# Why there is a second gap when the black curve hardly jumps

You argued that at $ka/\pi=2$ the share of the electron on the steps changes by only about 0.03. With a mean step height of 0.4 Ry, that buys about 0.01 Ry of potential energy, so you concluded that the second gap must be mostly kinetic. The arithmetic is fine, but the black curve adds up two steps of different height, and the electron can move between them without changing the sum. It helps to follow one electron as its wave number $k$ is raised.

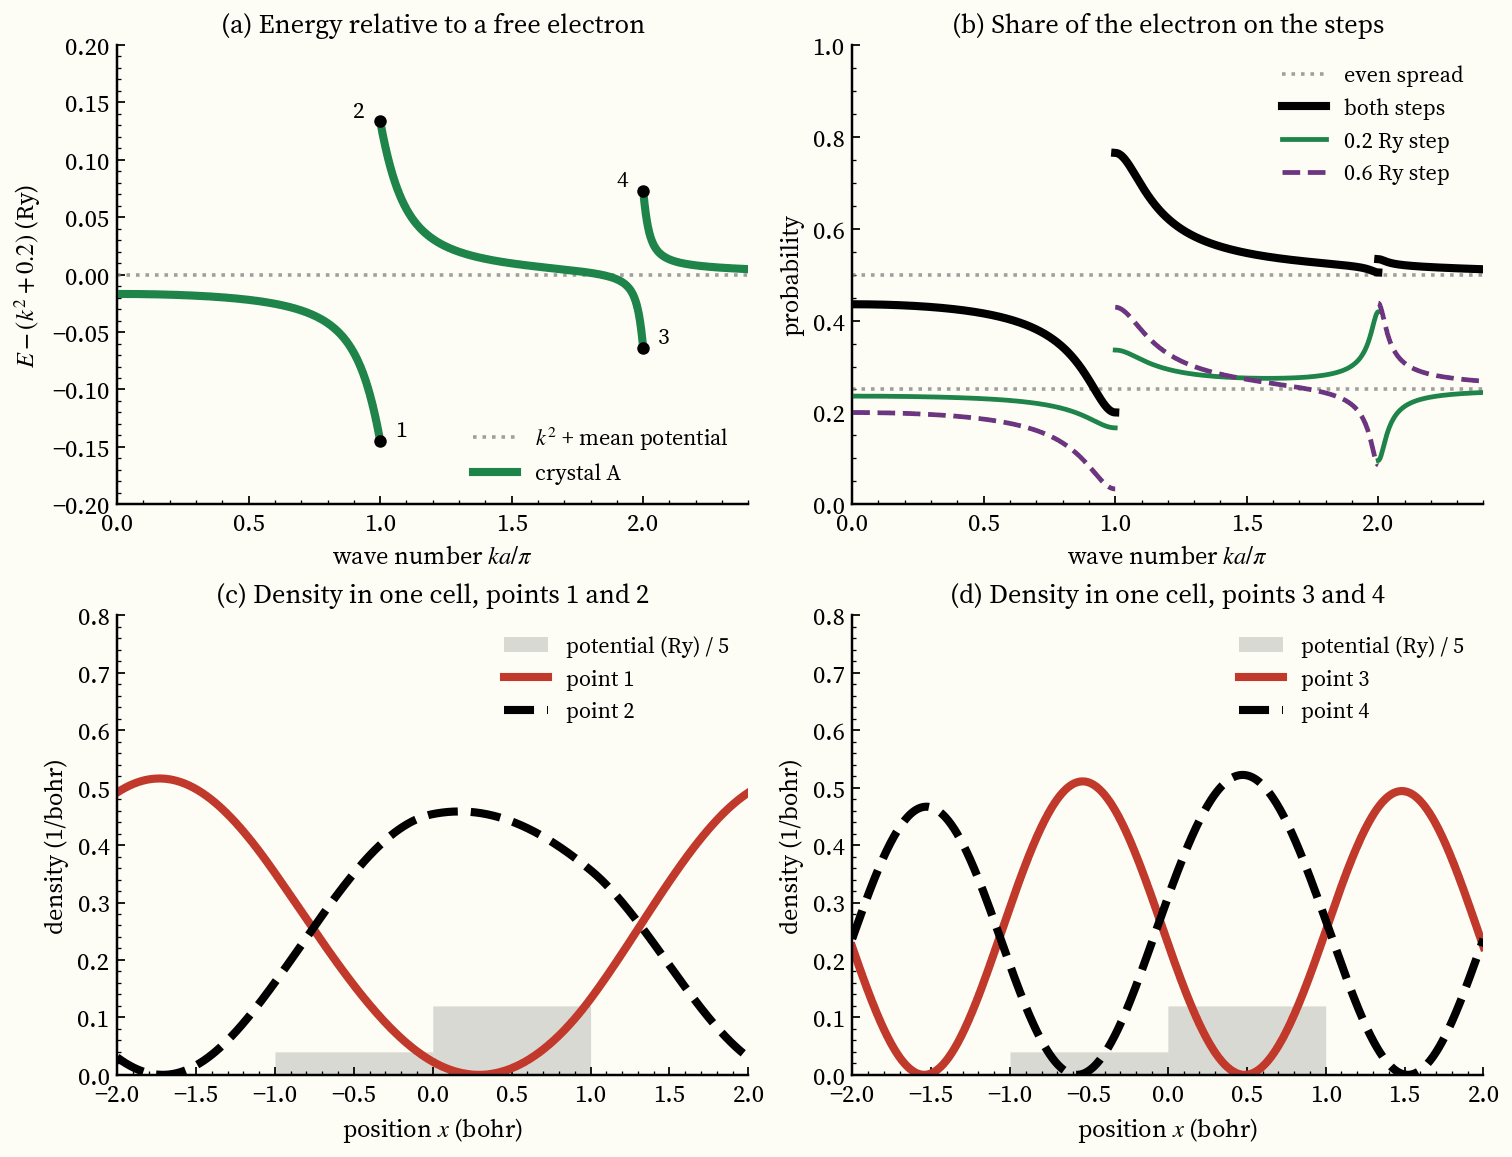

The setting is a one-dimensional model crystal with round parameters, not a real material. Each cell has length $a=4$ bohr: two bohr of floor at zero potential, a step of 0.2 Ry and a step of 0.6 Ry, each one bohr wide. The curves come from solving the Schrödinger equation for this potential.

**Up to the first gap.** Start at the left of panel (b). As $k$ grows, the electron withdraws from both steps, and at point 1 it sits mainly on the floor (red curve, panel c). Point 2 has the same wave number, but its single broad hump lies over the steps. Between the two states the purple share rises by about 0.40 and the green one by about 0.17, so the potential energy rises by

$$0.6\times0.40+0.2\times0.17\approx0.27\ \text{Ry}.$$

Compare that with the vertical distance between points 1 and 2 in panel (a). The free-electron reference is the same for both, so this distance is the gap itself. Here both shares move the same way, and your black-curve estimate, $0.4\times0.57\approx0.23$ Ry, is a fair guide.

(Raising $k$ here means comparing stationary states. A weak, steady push would turn the electron back at the band edge; to reach point 2 it has to be given the gap energy.)

**Through the second band.** Beyond point 2 the black curve sinks towards one half and stays near it. Now watch the two thin curves just before $ka/\pi=2$. Purple dives while green climbs: the electron is leaving the high step for the low one. The black curve barely registers the move.

**Across the second gap.** From point 3 to point 4 the two shares trade places. Purple goes from about 0.09 to 0.44, green from about 0.42 to 0.10. Weighted with the right heights, the change in potential energy is

$$0.6\times0.35-0.2\times0.32\approx0.146\ \text{Ry},$$

more than ten times your estimate. Now measure the distance between points 3 and 4 in panel (a). You should find it about 0.01 Ry smaller than this. That remainder is the kinetic part, and it has the opposite sign to the one you needed: the kinetic energy is slightly lower at point 4, which narrows the gap a little.

**Why the total stays near one half.** Panel (d) shows the reason. Each state now has two humps per cell, about 2 bohr apart, and the two steps together are also 2 bohr wide. A window exactly one hump spacing wide catches one hump's worth of density wherever the pattern is placed. Sliding the pattern sideways by about 1 bohr, from red to dashed, therefore leaves the total almost unchanged. What it changes is which step carries the hump: find the red zero over the tall grey block and see what the dashed curve does there.

This also tells you what controls the second gap. For ideal, evenly spaced humps, the energy difference between the two placements is proportional to the *difference* of the step heights. Make both steps 0.4 Ry high and the mean potential stays the same, but to first order the second gap closes. The first gap would survive, because a single broad hump can sit over both steps or avoid both.

So for a gap in a cell with several different regions, weight each region's change in probability by its own potential before adding. A summed probability can stay almost still while the energy moves a lot.